## Does even infiltration set a minimum run time?

I am modelling how a carbon-fibre brake disc is filled with pyrolytic carbon from methane. The whole disc is at one temperature, and both faces see the same gas. I describe the pores as straight cylinders of initial diameter $d$. Methane has to diffuse a depth $L$, half the disc thickness, to reach the mid-plane.

To get an even deposit, I require that the Thiele modulus at the start be no larger than some chosen $\varphi$. Does that requirement by itself set a minimum filling time? And how does the time depend on $d$? A narrow pore needs a thinner layer of carbon, so I expected it to fill sooner.

---

## Answer

Yes. If temperature and gas composition at the faces stay constant during the run, no part of the pore can be filled before

$$
t_{\min}=\frac{2L^2}{\Omega\, n_0 D\,\varphi^2},
$$

where $n_0$ is the number density of methane at the pore mouths, $D$ its diffusion coefficient in the pore at the initial diameter, and $\Omega$ the solid volume deposited per methane molecule consumed. In the Knudsen regime $D\propto d$, so $t_{\min}\propto L^2/d$: the narrow pore takes longer. The derivation follows.

### Premises

1. The pore is a straight circular cylinder through a disc of thickness $2L$, with $d\ll L$. The coordinate $z$ runs from a mouth at $z=0$ to the mid-plane at $z=L$. By symmetry there is no flux through $z=L$.
2. Temperature and $n_0$ are constant in time.
3. Methane reacts at the pore wall and not in the gas. The number of molecules consumed per wall area and time is $kn$, with $n$ the local density and $k$ a constant with the dimension of a velocity.
4. The axial flux density is $J=-D\,\partial n/\partial z$, with $n$ uniform over each cross-section.
5. As the wall grows, the local diameter $\delta(z,t)$ varies slowly along $z$, and the gas profile is the steady one for the momentary shape of the pore.

### Step 1: the gas profile and the Thiele modulus

Take a slice of the pore of length $dz$. Its cross-section is $\pi\delta^2/4$ and its wall area is $\pi\delta\,dz$. In the steady state, the methane that enters the slice and does not leave it is consumed at the wall:

$$
-\frac{\partial}{\partial z}\left(\frac{\pi\delta^2}{4}J\right)=\pi\delta\,k n
\quad\Longrightarrow\quad
\frac{\partial}{\partial z}\left(\delta^2 D(\delta)\frac{\partial n}{\partial z}\right)=4k\,\delta\, n .
\tag{1}
$$

At the start $\delta=d$ everywhere, and (1) becomes

$$
\frac{d^2n}{dz^2}=\frac{4k}{dD}\,n=\frac{\Phi^2}{L^2}\,n,
\qquad
\Phi^2\equiv\frac{4kL^2}{dD}.
\tag{2}
$$

This defines the initial Thiele modulus $\Phi$. The convention matters: a modulus defined with another length or without the factor 4 would change the prefactor of the final result.

With $n(0)=n_0$ and $n'(L)=0$ the solution is

$$
n(z)=n_0\,\frac{\cosh[\Phi(1-z/L)]}{\cosh\Phi}.
\tag{3}
$$

The deposition rate is proportional to $n$. Its initial value at the mid-plane, relative to the mouth, is therefore

$$
u=\frac{n(L)}{n_0}=\frac{1}{\cosh\Phi}.
\tag{4}
$$

Since $\cosh\Phi$ increases with $\Phi>0$, the demand that this ratio be at least $u_{\min}$ is the same as

$$
\Phi\le\varphi=\operatorname{arcosh}(1/u_{\min}).
\tag{5}
$$

So your limit on the modulus is a limit on the initial unevenness of the deposit.

### Step 2: no part of the pore closes before the mouth

Each wall element gains a layer of thickness $\Omega kn$ per unit time. The layer grows inwards from both ends of a diameter, so

$$
\frac{\partial\delta}{\partial t}=-2\,\Omega k\,n(z,t).
\tag{6}
$$

We need an upper bound on $n$ that holds for the changing pore shape as well. First, $n$ is positive. If the density, which cannot be negative, were zero at some point inside the pore, it would have a minimum there and its slope would vanish too; at $z=L$ the slope vanishes by symmetry. Equation (1) is linear and of second order, so zero value and zero slope at one point would give $n=0$ everywhere, contrary to $n(0)=n_0$.

Now integrate (1) from $z$ to $L$, where the flux is zero:

$$
\delta^2D(\delta)\frac{\partial n}{\partial z}\bigg|_z=-4k\int_z^L\delta\,n\,dz'<0
\qquad (0\le z<L).
$$

The density thus falls steadily from the mouth inwards, and $n(z,t)<n_0$ for $z>0$. Integrating (6) over time gives

$$
\delta(z,t)\ge d-2\,\Omega k n_0\,t ,
$$

with equality at the mouth. The mouth closes at

$$
t_c=\frac{d}{2\,\Omega k n_0},
\tag{7}
$$

and at that moment every point with $z>0$ is still open. Hence $t_c$ is a lower bound on the filling time at any depth.

**A check on the factor 2.** Suppose the whole pore grew at the mouth's rate $w=\Omega kn_0$. The volume deposited along the length $L$ up to $t_c=d/(2w)$ would be

$$
\int_0^{d/(2w)}\pi(d-2wt)\,L\,w\,dt=\frac{\pi d^2L}{4},
$$

which is the pore volume. Dividing the pore volume by the initial rate $\pi dLw$ would give half of $t_c$, because that estimate ignores the shrinking of the wall area.

### Step 3: the modulus limits the reaction rate

Equation (7) by itself has no minimum, since a larger $k$ makes the time shorter. The evenness requirement supplies the limit. From (2), $\Phi\le\varphi$ means

$$
k\le k_{\max}=\frac{\varphi^2 dD}{4L^2}.
\tag{8}
$$

Insert this into (7):

$$
t_c=\frac{d}{2\,\Omega kn_0}\ \ge\ \frac{d}{2\,\Omega n_0}\,\frac{4L^2}{\varphi^2dD}
=\frac{2L^2}{\Omega n_0D\varphi^2}=t_{\min}.
\tag{9}
$$

This is the stated result. The explicit $d$ has cancelled: a wider pore needs a thicker layer, but it also tolerates a proportionally larger $k$ at the same $D$. What dependence on $d$ remains comes from $D$.

The result also supports premise 5. The time for methane to diffuse to the mid-plane is of order $L^2/D$, and

$$
\frac{L^2/D}{t_{\min}}=\frac{\varphi^2\,\Omega n_0}{2}.
\tag{10}
$$

The product $\Omega n_0$ is the solid volume obtainable from the methane in a unit volume of gas. When it is small and $\varphi$ is not large, the gas adjusts much faster than the initial pore fills.

### Step 4: the diffusion coefficient in the Knudsen regime

Let the mean free path be much longer than $d$, so that molecules fly from wall to wall. Let them leave the wall diffusely, with the cosine law, and let the reaction probability per wall collision be small. A wall element at $z'$ then emits like a gas of density $n(z')$: per solid angle, and per area perpendicular to the direction of flight, it sends out $n(z')\bar v/(4\pi)$ molecules per time. Here $\bar v=\sqrt{8k_BT/(\pi m)}$ is the mean speed of molecules of mass $m$.

Consider molecules crossing a point of the cross-section at $z$, at an angle $\theta$ to the axis and with azimuth $\psi$. Let $\rho$ be the distance back to the wall, projected on the cross-section. The flight path is $\rho/\sin\theta$, so the molecules started at $z'=z-\rho\cos\theta/\sin\theta$. Take $n$ as linear over the flights that contribute. The constant part of $n(z')$ cancels between opposite directions, which leaves

$$
J=-\frac{\bar v}{4\pi}\frac{dn}{dz}\int_0^{2\pi}\!d\psi\int_0^\pi \frac{\rho}{\sin\theta}\cos^2\theta\,\sin\theta\,d\theta
=-\frac{\bar v}{8}\frac{dn}{dz}\int_0^{2\pi}\!\rho\,d\psi ,
$$

since $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$.

Next, average over the cross-section of radius $a=d/2$. For a fixed $\psi$, cut the circle into parallel chords of length $c(y)=2\sqrt{a^2-y^2}$. Along each chord $\rho$ runs from 0 to $c$, so

$$
\int\rho\,dA=\int_{-a}^{a}\frac{c^2}{2}\,dy=\frac{8a^3}{3}.
$$

This is the same for every $\psi$. The average of $\int\rho\,d\psi$ is therefore $2\pi\cdot\frac{8a^3}{3}/(\pi a^2)=16a/3$, and

$$
D=\frac{\bar v}{8}\cdot\frac{16a}{3}=\frac{2a\bar v}{3}=\frac{d\,\bar v}{3}.
\tag{11}
$$

With (9) this gives

$$
t_{\min}=\frac{6L^2}{\Omega n_0\bar v\,\varphi^2\,d}\ \propto\ \frac{L^2}{d}
\tag{12}
$$

at fixed temperature, $n_0$, $\Omega$ and $\varphi$.

This resolves your puzzle. Halving $d$ halves the layer thickness needed. But by (8) and (11), $k_{\max}\propto d^2$, so the permitted growth rate drops to a quarter. The time doubles.

The small reaction probability can be checked too. The wall is hit $n\bar v/4$ times per area and time, so the probability is $\gamma=4k/\bar v$. Its largest permitted value follows from (8) and (11):

$$
\gamma_{\max}=\frac{\varphi^2d^2}{3L^2}.
\tag{13}
$$

For $d\ll L$ and $\varphi$ of order one or less, this is small, as required.

### What a limit on the *initial* modulus leaves open

For a uniform pore of smaller diameter $\delta=xd$, with $0<x<1$, equations (2) and (11) give a modulus of $\Phi/x$. It grows as the pore narrows, and Step 2 shows that the mouth seals while the interior is open. In this model, then, $t_{\min}$ is a lower bound, and complete filling is not reached at constant conditions.

Suppose you want the modulus, evaluated for a uniform pore with the diameter of the mouth, to stay below $\varphi$ until the mouth has narrowed to $xd$. Then $k\le x^2k_{\max}$, and the time to get there is

$$
t=\frac{d-xd}{2\,\Omega kn_0}\ \ge\ t_{\min}\,\frac{1-x}{x^2}.
\tag{14}
$$

For $x=1/2$ this is $2t_{\min}$, just to halve the diameter of the mouth.

### Numerical illustration: a model brake disc

Take a disc 20 mm thick at 1300 K, with pure methane at 1000 Pa on both faces. The initial deposition rate at the mid-plane is to be at least 0.9 of that at the mouth. The model has these assumed parameters:

- straight pores with an assumed initial diameter of 2000 nm;
- an assumed density of the deposited carbon of 2 g/cm³;
- an assumed collision diameter of methane of 0.4 nm, used to check the Knudsen condition.

The net reaction is taken as $\mathrm{CH_4\to C+2H_2}$, so each methane molecule consumed leaves one carbon atom. The model further assumes that hydrogen does not alter the surface rate and that collisions with it in the pore are rare. The outflow of hydrogen then does not disturb the methane flux.

**Gas.** The ideal gas law gives $n_0=p/(k_BT)=$ 5.57 × 10²² m⁻³. With a molecular mass of 16.043 amu, the mean speed is $\bar v=$ 1310 m/s. The mean free path of hard spheres, $1/(\sqrt2\,\pi\sigma^2n_0)$ with $\sigma$ the collision diameter, is 2.52 × 10⁴ nm, more than ten times the pore diameter. Equation (11) then gives $D=$ 8.73 cm²/s.

**Solid.** With a carbon mass of 12.011 amu, the deposited volume per molecule is $\Omega=m_{\mathrm C}/\rho_{\mathrm C}=$ 0.00997 nm³, where $\rho_{\mathrm C}$ is the density of the deposit.

**Evenness.** Equation (5) gives $\varphi=$ 0.467.

**Minimum time.** The diffusion depth is half the thickness, $L=$ 10 mm. From (9),

$$
t_{\min}=\frac{2L^2}{\Omega n_0D\varphi^2},
$$

which is 1.89 × 10⁶ s, or 21.9 days.

The premises can be checked with the same numbers. The largest permitted reaction probability (13) is 2.91 × 10⁻⁹, and the time ratio (10) is 6.06 × 10⁻⁸; both are far below one. The largest permitted rate constant is $k_{\max}=$ 9.53 × 10⁻⁷ m/s. It makes the wall at the mouth grow by 45.7 nm per day, and at that pace the layers from opposite sides of the pore mouth meet after 21.9 days.

**For this model disc, a run that meets the initial evenness requirement cannot fill the pores in less than 21.9 days.** With pores of half the diameter and everything else unchanged, the minimum would be 43.7 days.

The two curves cross at an initial pore diameter of 2000 nm, and towards narrower pores $t_{\min}$ rises while the closing time $t_c$ at fixed $k$ falls. Plotted are $t_{\min}$ from (12) for an initial evenness of 0.9 and $t_c$ from (7) with $k$ held at 9.53 × 10⁻⁷ m/s, both for the disc of 20 mm thickness at 1300 K and 1000 Pa with a deposit density of 2 g/cm³. To the left of the crossing, this fixed $k$ would close the mouth sooner than the evenness requirement permits.

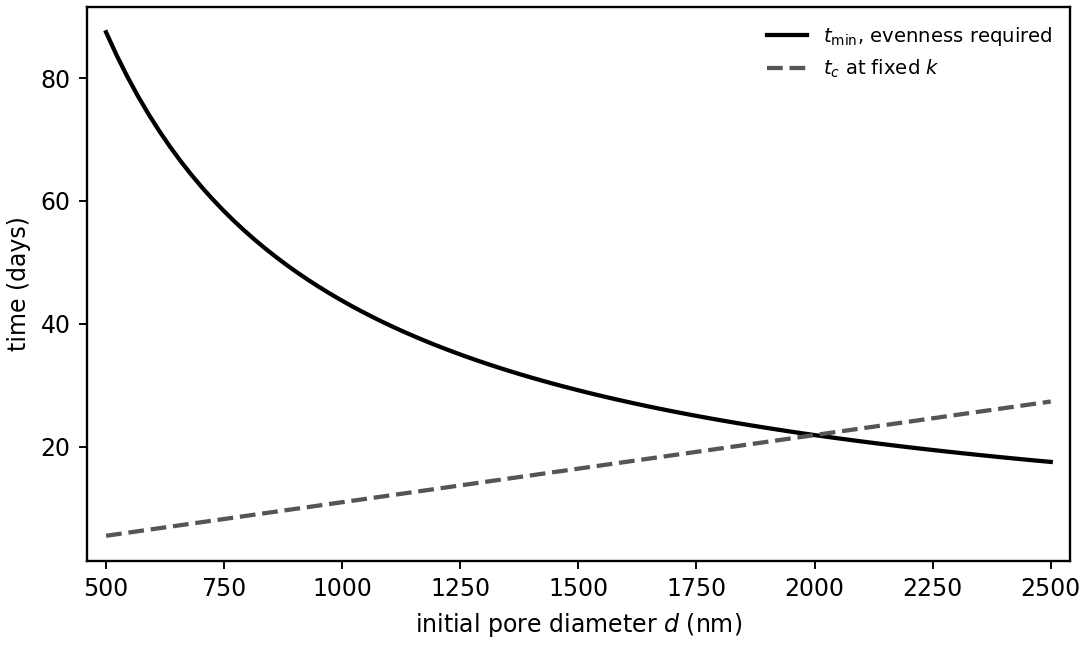

